# Diffusion MTF of a back-illuminated field-free layer

## 1. Model, conventions and result

We consider a model of a back-illuminated pixel in which an undepleted layer, taken to be field-free, separates the illuminated surface from the depletion region. A carrier generated at that surface has to diffuse across the layer before it is collected, and it wanders sideways on the way. We represent this layer by the slab $0<z<d$, with the back surface at $z=0$, the edge of the depletion region at $z=d$, and lateral coordinates $x$ and $y$. The premises are the following.

- **P1.** The slab is laterally unbounded and uniform, and it contains no electric field.
- **P2.** The excess minority carriers, of density $n$, are dilute and do not interact. They diffuse with a constant, isotropic coefficient $D$, and the continuum description is taken to hold throughout the slab.
- **P3.** There is no recombination in the interior of the slab.
- **P4.** All carriers are generated at the back surface.
- **P5.** The back surface removes carriers at the rate $Sn$ per unit area, with a constant recombination velocity $S\ge 0$. A perfectly passivated surface means $S=0$.
- **P6.** The depletion edge absorbs every carrier that reaches it, and the carrier is counted at the lateral position where it arrives.

Let $g(x)$ be the number of carriers generated per unit area and time, and $J(x)$ the particle flux collected at $z=d$. The premises make the problem linear and invariant under lateral translations and reflections. A sinusoidal pattern therefore produces a sinusoidal response without a lateral shift:

$$
g(x)=g_0\,(1+m\cos kx),\qquad J(x)=g_0\,[H(0)+m\,H(k)\cos kx]. \tag{1}
$$

Here $0<m\le1$ is the modulation depth and $k$ is the angular wavenumber, so that the period is $2\pi/k$. Equation (1) defines the transfer function $H(k)$. Its value $\eta=H(0)$ is the collection efficiency. The diffusion modulation transfer function (MTF) is the modulation depth of $J$ divided by that of $g$, namely $M(k)=H(k)/H(0)$. With this definition $M$ contains neither the optics nor the averaging over a pixel aperture.

In terms of the dimensionless quantities

$$
q=kd,\qquad \sigma=\frac{Sd}{D}, \tag{2}
$$

the result to be derived is

$$
M(k)=\frac{1+Sd/D}{\cosh kd+\dfrac{S}{Dk}\sinh kd}=\frac{1+\sigma}{\cosh q+\sigma\,\dfrac{\sinh q}{q}}. \tag{3}
$$

For $S=0$ it reduces to $M=\operatorname{sech}kd$. The first derivation solves for the steady carrier density. The second follows a single carrier in time and averages over its time of arrival.

## 2. First derivation: the steady-state boundary-value problem

### Equations and uniqueness

By Fick's law the particle flux is $-D\nabla n$. In a steady state, with neither generation nor recombination in the interior, its divergence vanishes. For a density independent of $y$,

$$
\frac{\partial^2 n}{\partial x^2}+\frac{\partial^2 n}{\partial z^2}=0. \tag{4}
$$

The flux entering the slab at the back surface is the generation rate less the surface recombination rate, and the density vanishes at the absorbing edge:

$$
-D\,\frac{\partial n}{\partial z}\bigg|_{z=0}=g(x)-S\,n(x,0),\qquad n(x,d)=0. \tag{5}
$$

The collected flux is $J=-D\,\partial n/\partial z$ at $z=d$.

We seek a solution with the period of $g$. The difference $\delta n$ of two such solutions obeys (4) and (5) with $g=0$. Apply Green's first identity to one period of the slab. The contributions of the two lateral boundaries cancel by periodicity, and that of $z=d$ vanishes, which leaves

$$
D\iint|\nabla\delta n|^2\,dx\,dz+S\int\delta n(x,0)^2\,dx=0.
$$

Neither term can be negative, so $\delta n$ is constant, and its value at $z=d$ makes it zero. Any periodic solution that we construct is therefore the unique one.

Insert $n=n_0(z)+m\,n_k(z)\cos kx$. The constant and the cosine are linearly independent, so (4) separates into

$$
n_0''=0,\qquad n_k''=k^2n_k. \tag{6}
$$

By (5), each of the two functions vanishes at $z=d$ and satisfies $-Dn'(0)+Sn(0)=g_0$.

### The uniform component

The solution of $n_0''=0$ that vanishes at $z=d$ is $n_0=B\,(d-z)$. The surface condition reads $DB+SBd=g_0$, so $B=g_0/(D+Sd)$. The collected flux is $DB$, and hence

$$
H(0)=\eta=\frac{1}{1+Sd/D}. \tag{7}
$$

The surface takes the remainder, $Sn_0(0)=g_0\,\sigma/(1+\sigma)$. The parameter $\sigma$ is thus the ratio of the carriers lost to the carriers collected.

### The modulated component

The solution of $n_k''=k^2n_k$ that vanishes at $z=d$ is $n_k=A\sinh k(d-z)$. The surface condition becomes

$$
DkA\cosh kd+SA\sinh kd=g_0,
$$

which fixes $A$ and gives

$$
n_k(z)=\frac{g_0\,\sinh k(d-z)}{Dk\cosh kd+S\sinh kd}.
$$

The flux amplitude at the depletion edge is $-Dn_k'(d)=DkA$. Comparison with (1) yields

$$
H(k)=\frac{1}{\cosh kd+\dfrac{S}{Dk}\sinh kd}. \tag{8}
$$

Since $\sinh(kd)/k\to d$ as $k\to0$, this expression joins continuously onto (7). Dividing (8) by (7) gives (3), which completes the first derivation.

## 3. Second derivation: arrival times of single carriers

### Reduction to a problem in depth

Release one carrier at the origin at time $t=0$. By P1 and P2 it performs an isotropic Brownian motion, whose three coordinates are independent random processes. Both boundaries are uniform planes of constant $z$. Whether the carrier is collected, and when, is therefore decided by the history of $z(t)$ and is independent of $x(t)$.

Let $F(t)\,dt$ be the probability that the carrier is collected between $t$ and $t+dt$. The integral of $F$ falls short of unity by the probability of recombination at the surface. At time $t$ the lateral coordinate is Gaussian with variance $2Dt$. By independence, the probability per unit length of collection at $x$, called the line-spread function, is

$$
\ell(x)=\int_0^\infty F(t)\,\frac{e^{-x^2/4Dt}}{\sqrt{4\pi Dt}}\,dt. \tag{9}
$$

The contributions of different carriers add, so $J(x)=\int\ell(x')\,g(x-x')\,dx'$. Because $\ell$ is even, inserting the pattern (1) shows that $H(k)=\int\ell(x)\cos kx\,dx$. The average of $\cos kx$ over the Gaussian is $e^{-Dk^2t}$, and therefore

$$
H(k)=\int_0^\infty F(t)\,e^{-Dk^2t}\,dt=\int_0^\infty f(\tau)\,e^{-q^2\tau}\,d\tau. \tag{10}
$$

In the second form $\tau=Dt/d^2$ is the scaled time and $f(\tau)\,d\tau=F(t)\,dt$. The transfer function is the Laplace transform of the arrival-time density, and it remains to find that density and transform it.

### The arrival-time density

Put $u=z/d$, and let $P(u,\tau)$ be the probability density for finding the carrier at depth $u$, neither collected nor recombined. It obeys

$$
\frac{\partial P}{\partial\tau}=\frac{\partial^2P}{\partial u^2},\qquad \frac{\partial P}{\partial u}\bigg|_{u=0}=\sigma P(0,\tau),\qquad P(1,\tau)=0. \tag{11}
$$

The condition at $u=0$ equates the probability current into the surface to the recombination rate. Initially the whole probability lies in the slab at $u=0$. The arrival-time density is the current through the other face, $f=-\partial P/\partial u$ at $u=1$.

Separated solutions have the form $\phi(u)\,e^{-\mu^2\tau}$, where $-\phi''=\mu^2\phi$ and $\phi$ satisfies the two boundary conditions. Multiplying by $\phi^*$ and integrating by parts gives

$$
\mu^2\int_0^1|\phi|^2\,du=\int_0^1|\phi'|^2\,du+\sigma|\phi(0)|^2,
$$

so every eigenvalue $\mu^2$ is real and positive. The condition at $u=1$ selects $\phi=\sin\mu(1-u)$. The condition at $u=0$ then requires $-\mu\cos\mu=\sigma\sin\mu$, which says that $\mu$ is a zero of the even entire function

$$
h(w)=\cos w+\sigma\,\frac{\sin w}{w}. \tag{12}
$$

Conversely, $h(0)=1+\sigma$ is not zero, and any zero of $h$ supplies an eigenfunction, so all zeros of $h$ are real.

To locate them, write the eigenvalue condition as $-\mu\cot\mu=\sigma$. The left side has the positive derivative $(\mu-\sin\mu\cos\mu)/\sin^2\mu$. Between $(j-1)\pi$ and $j\pi$ it passes through zero at $(j-\tfrac12)\pi$ and then grows without bound. Each such interval therefore holds one root, with

$$
(j-\tfrac12)\pi\le\mu_j<j\pi,\qquad j=1,2,\dots
$$

By the Sturm–Liouville theorem for a regular problem on a finite interval, the functions $\phi_j=\sin\mu_j(1-u)$ are orthogonal and complete. Their squared norms are

$$
N_j=\int_0^1\phi_j^2\,du=\frac{\mu_j-\sin\mu_j\cos\mu_j}{2\mu_j}.
$$

The initial condition gives $\phi_j$ the coefficient $\phi_j(0)/N_j=\sin\mu_j/N_j$, and each mode carries the current $-\phi_j'(1)=\mu_j$ through the depletion edge. Hence

$$
f(\tau)=\sum_{j=1}^\infty c_j\,e^{-\mu_j^2\tau},\qquad c_j=\frac{2\mu_j^2\sin\mu_j}{\mu_j-\sin\mu_j\cos\mu_j}. \tag{13}
$$

These coefficients can be expressed through $h$. Differentiating (12) and eliminating $\sigma=-\mu_j\cot\mu_j$ gives

$$
h'(\mu_j)=-\frac{1}{\sin\mu_j}+\frac{\cos\mu_j}{\mu_j}=-\frac{\mu_j-\sin\mu_j\cos\mu_j}{\mu_j\sin\mu_j}.
$$

This does not vanish, so the zeros are simple, and comparison with (13) shows that

$$
c_j=-\frac{2\mu_j}{h'(\mu_j)}. \tag{14}
$$

### Integration over the arrival time

At each root $\sin\mu_j\cos\mu_j\le0$, so $N_j\ge\tfrac12$ and $|c_j|\le2\mu_j$. For any $\tau_0>0$ the series (13) may therefore be integrated term by term from $\tau_0$ upward:

$$
\int_{\tau_0}^\infty f(\tau)\,e^{-q^2\tau}\,d\tau=\sum_{j=1}^\infty\frac{c_j}{\mu_j^2+q^2}\,e^{-(\mu_j^2+q^2)\tau_0}. \tag{15}
$$

By Abel's theorem for Dirichlet series, the right side tends to $\sum_jc_j/(\mu_j^2+q^2)$ as $\tau_0\to0$, provided that this last series converges. A contour integral proves the convergence and gives the sum.

Consider the function

$$
\Phi(w)=\frac{w}{(w^2+q^2)\,h(w)}
$$

on the square with corners $K\pi(\pm1\pm i)$, where $K$ is an integer larger than $q/\pi$. The square encloses the poles $\pm\mu_1,\dots,\pm\mu_K$ and $\pm iq$. Since $h'$ is odd, the residues at $\mu_j$ and $-\mu_j$ are equal, and by (14) their sum is $-c_j/(\mu_j^2+q^2)$. The residues at $iq$ and $-iq$ are each $1/[2h(iq)]$. For $q=0$ these two poles are replaced by a simple pole at the origin with residue $1/h(0)$. In either case the residue theorem gives

$$
\frac{1}{2\pi i}\oint\Phi\,dw=\frac{1}{h(iq)}-\sum_{j=1}^K\frac{c_j}{\mu_j^2+q^2}. \tag{16}
$$

On the vertical sides, $w=\pm K\pi+ib$ with $b$ real, we have $|\cos w|=\cosh b$ and $|\tan w|\le1$. On the horizontal sides $|\cos w|\ge\sinh K\pi$ and $|\tan w|\le\coth K\pi$. Everywhere on the square $|w|\ge K\pi$, and $h=(1+\sigma\tan w/w)\cos w$. For sufficiently large $K$ it follows that $|h|\ge\tfrac12|\cos w|$ and $|w/(w^2+q^2)|\le2/(K\pi)$. The integral of $\operatorname{sech}b$ over the real line is $\pi$, so

$$
\left|\oint\Phi\,dw\right|\le\frac{4}{K\pi}\left(2\pi+\frac{4K\pi}{\sinh K\pi}\right),
$$

which tends to zero as $K\to\infty$. The series in (16) therefore converges to $1/h(iq)$, and (10) and (15) give

$$
H(k)=\sum_{j=1}^\infty\frac{c_j}{\mu_j^2+q^2}=\frac{1}{h(iq)}=\frac{1}{\cosh q+\sigma\,\dfrac{\sinh q}{q}}. \tag{17}
$$

At $q=0$ this is the total probability of collection, $1/(1+\sigma)$. Dividing (17) by that value gives (3), which completes the second derivation.

### Mean arrival time and lateral spread

By (10), $M$ is the average of $e^{-q^2\tau}$ over the collected carriers, so its expansion begins $1-q^2\bar\tau$, where $\bar\tau$ is their mean scaled arrival time. The denominator of (3) expands as $1+\sigma+q^2(\tfrac12+\tfrac{\sigma}{6})+\dots$, which identifies $\bar\tau$. By (9), the lateral variance is $2D$ times the mean arrival time $\bar t=\bar\tau d^2/D$. Thus

$$
\bar\tau=\frac{3+\sigma}{6(1+\sigma)}=\frac16+\frac{\eta}{3},\qquad x_{\rm rms}^2=2D\bar t=\frac{1+2\eta}{3}\,d^2. \tag{18}
$$

As $S$ rises from zero to infinity, $\bar\tau$ falls from $\tfrac12$ to $\tfrac16$ and $x_{\rm rms}$ falls from $d$ to $d/\sqrt3$.

## 4. What each route assumes

Both routes rest on P1–P6, which are the range of validity of (3), and neither uses a result of the other. Their agreement checks the mathematics and leaves the premises untested. The premises enter at different places.

| Premise | First route | Second route |
|---|---|---|
| P1, uniform slab without field | Fourier components decouple | The carrier's fate is independent of $x(t)$ |
| P2, dilute diffusion | Fick's law, linear equation | Independent Brownian paths |
| P3, no bulk loss | No sink term in (4) | No loss term in (11) |
| P4, surface generation | Source in the boundary condition (5) | Initial condition for (11) |
| P5, surface loss | Term $Sn$ in (5) | Probability current into the surface |
| P6, absorbing edge | $n=0$ at $z=d$ | The path ends at its first arrival |

### Assumptions of the first route

The first route works with the mean density and makes no statement about individual paths. It adds the assumptions that the state is steady and that the density has the period of the illumination. Its mathematical tools are Green's identity and two ordinary differential equations.

The steady state can be replaced by an exposure of finite duration. Integrate the time-dependent equation $\partial n/\partial t=D\nabla^2n$ from before the exposure until the slab has emptied. The left side gives zero, so the time-integrated density obeys (4) and (5), with $g$ replaced by the number of carriers generated per unit area. Equation (3) therefore holds for the total collected charge as well.

This route also gives the effect of relaxing P4. Move the source to a plane $z=z_0$ inside the slab. For $z<z_0$ the modulated density is $A_1\psi(z)$, where

$$
\psi(z)=\cosh kz+\frac{S}{Dk}\sinh kz
$$

satisfies the source-free surface condition $D\psi'(0)=S\psi(0)$. For $z>z_0$ it is $A_2\sinh k(d-z)$. The density is continuous at $z_0$, and the flux jumps there by $g_0$:

$$
A_1\psi(z_0)=A_2\sinh k(d-z_0),\qquad DA_1\psi'(z_0)+DkA_2\cosh k(d-z_0)=g_0.
$$

The addition theorems give $\psi'(z_0)\sinh k(d-z_0)+k\psi(z_0)\cosh k(d-z_0)=k\psi(d)$. Eliminating $A_1$ then yields the collected amplitude $DkA_2=g_0\,\psi(z_0)/\psi(d)$. Its limit $k\to0$ shows that the efficiency is multiplied by $1+Sz_0/D$, and the MTF becomes

$$
M_{z_0}(k)=M(k)\,\frac{\cosh kz_0+\dfrac{Sz_0}{D}\,\dfrac{\sinh kz_0}{kz_0}}{1+Sz_0/D}. \tag{19}
$$

The last factor is a weighted mean of $\cosh kz_0$ and $\sinh(kz_0)/(kz_0)$, so it lies between $1$ and $\cosh kz_0$. Generation at the surface thus gives the lowest MTF of all source depths, and $kz_0\ll1$ is sufficient for (3) to describe a source at depth $z_0$.

### Assumptions of the second route

The second route needs no steady state. It assumes that the lateral motion is Gaussian and independent of the motion in depth, and that carriers are counted however late they arrive. If counting stops at a scaled time $\tau_0$ after release, the part of $H$ that is missed is given by (15). The mathematical tools are the completeness of the depth modes, Abel's theorem and the residue theorem.

Equation (10) was obtained before the depth problem was solved. It therefore survives any change that affects the depth motion and leaves the lateral motion free and independent of it, such as another generation depth or a drift along $z$ that depends on $z$ alone. Since $F$ is not negative, the MTF of every such model is positive and decreases with $k$.

This route also gives the effect of relaxing P3. A uniform bulk lifetime $t_b$ multiplies $F(t)$ by the survival probability $e^{-t/t_b}$. In (10) this replaces $q^2$ by $q^2+\lambda$, where $\lambda=d^2/L^2$ and $L=\sqrt{Dt_b}$ is the diffusion length. Define

$$
\hat f(s)=\int_0^\infty f(\tau)\,e^{-s\tau}\,d\tau,\qquad \theta(s)=-\frac{d\ln\hat f}{ds}.
$$

The function $\theta(s)$ is the mean of $\tau$ under the weight $f e^{-s\tau}$. It is positive, and it decreases with $s$ because its derivative is minus the variance under the same weight. The MTF with bulk loss is $M_b=\hat f(q^2+\lambda)/\hat f(\lambda)$, so

$$
\ln\frac{M_b}{M}=\int_0^\lambda\left[\theta(s)-\theta(s+q^2)\right]ds.
$$

The integrand lies between zero and $\theta(0)=\bar\tau$, and $\bar\tau\le\tfrac12$ by (18). Hence

$$
1\le\frac{M_b}{M}\le\exp\!\left(\frac{d^2}{2L^2}\right) \tag{20}
$$

for all $k$ and $S$. The condition $d\ll L$ is therefore sufficient for (3) to hold in the presence of bulk recombination.

## 5. Consequences for a pixel

With $\eta=1/(1+\sigma)$, equation (3) can be written as

$$
\frac{1}{M}=\eta\cosh q+(1-\eta)\,\frac{\sinh q}{q}. \tag{21}
$$

Because $\cosh q>\sinh(q)/q$ for $q>0$, the MTF increases with $S$, from $\operatorname{sech}q$ at $S=0$ to $q/\sinh q$ as $S\to\infty$. Neither limit depends on $D$. The modulated signal itself is proportional to $H$, which by (8) decreases with $S$. Surface recombination thus raises the MTF by removing a larger fraction of the mean signal than of the modulated signal.

The MTF of (3) is plotted against $q=kd$ for $\sigma$ equal to 0.3 and 3, together with the two limits $\sigma=0$ and $\sigma\to\infty$. Every curve falls steadily from unity, and the two limits enclose the whole range that the back surface can produce. The MTF reaches $\tfrac12$ at $q$ equal to 1.32 for a perfectly passivated surface, and at 2.18 in the limit $\sigma\to\infty$.

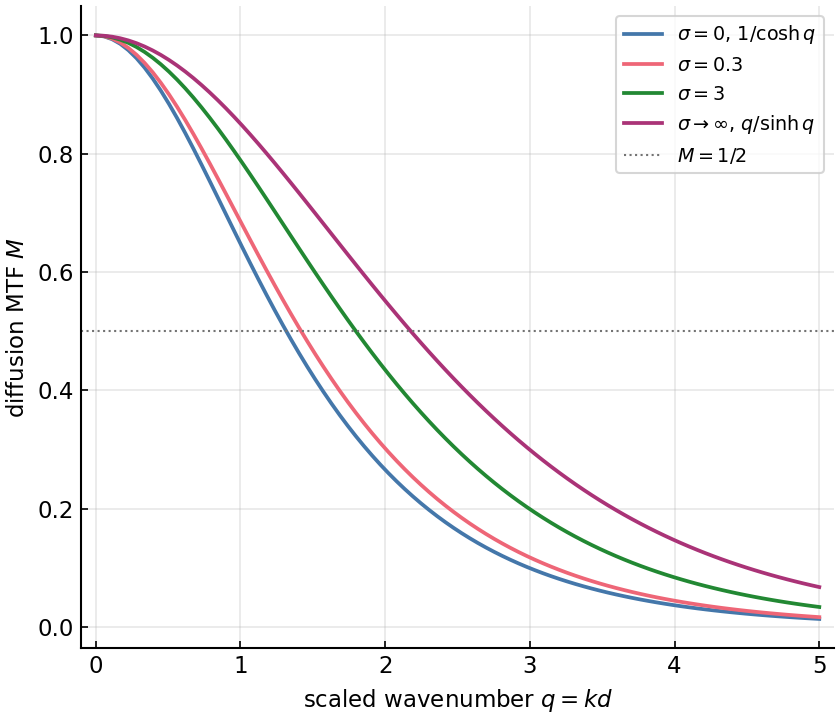

To obtain the cross-talk, divide the collecting plane into contiguous columns of pitch $p$ and illuminate one column uniformly. The Fourier transform of this window is $2\sin(kp/2)/k$, and the same window selects the carriers collected in that column. By Parseval's theorem, with $v=kp/2$, the fraction of the collected carriers that ends in other columns is

$$
X=1-\frac{2}{\pi}\int_0^\infty M\!\left(\frac{2v}{p}\right)\frac{\sin^2v}{v^2}\,dv. \tag{22}
$$

Take a model pixel with a pitch $p$ of 1 µm, a field-free layer of thickness $d$ equal to 0.3 µm, and an assumed diffusion coefficient of 10 cm²/s. At the Nyquist wavenumber $k_N=\pi/p$ the parameter $q$ is 0.942. The table follows from (3), (7), (8), (18) and (22) for assumed values of $S$.

| $S$ (cm/s) | $\sigma$ | $\eta$ | $H(k_N)$ | $M(k_N)$ | $\bar t$ (ps) | $x_{\rm rms}$ (µm) | $X$ (%) |
|---|---|---|---|---|---|---|---|
| 0 | 0 | 1 | 0.677 | 0.677 | 45 | 0.300 | 22.1 |
| 10⁴ | 0.0300 | 0.971 | 0.661 | 0.681 | 44.1 | 0.297 | 21.9 |
| 10⁵ | 0.300 | 0.769 | 0.548 | 0.713 | 38.1 | 0.276 | 20.5 |
| 10⁶ | 3 | 0.250 | 0.202 | 0.809 | 22.5 | 0.212 | 16.1 |
| $\to\infty$ | $\to\infty$ | $\to0$ | $\to0$ | 0.866 | 15 | 0.173 | 13.2 |

In this model the largest finite $S$ in the table raises the Nyquist MTF from 0.677 to 0.809, while it lowers the modulated signal by a factor of 3.34.

An assumed bulk lifetime of 100 ns corresponds to a diffusion length of 10 µm, and by (20) it raises the MTF by at most 0.045 %. An assumed generation depth of 30 nm raises the Nyquist MTF by at most 0.444 %, according to (19). The same depth multiplies the efficiency by 1.30 at the largest finite $S$ in the table.

Since $\operatorname{sech}kd$ is the lower bound of (21), a Nyquist MTF of at least $M_*$ is secured for every $S$ if

$$
d\le\frac{p}{\pi}\operatorname{arcosh}\frac{1}{M_*}.
$$

For a target $M_*$ of 0.9 at the pitch of 1 µm, this condition limits the field-free layer to a thickness of 0.149 µm.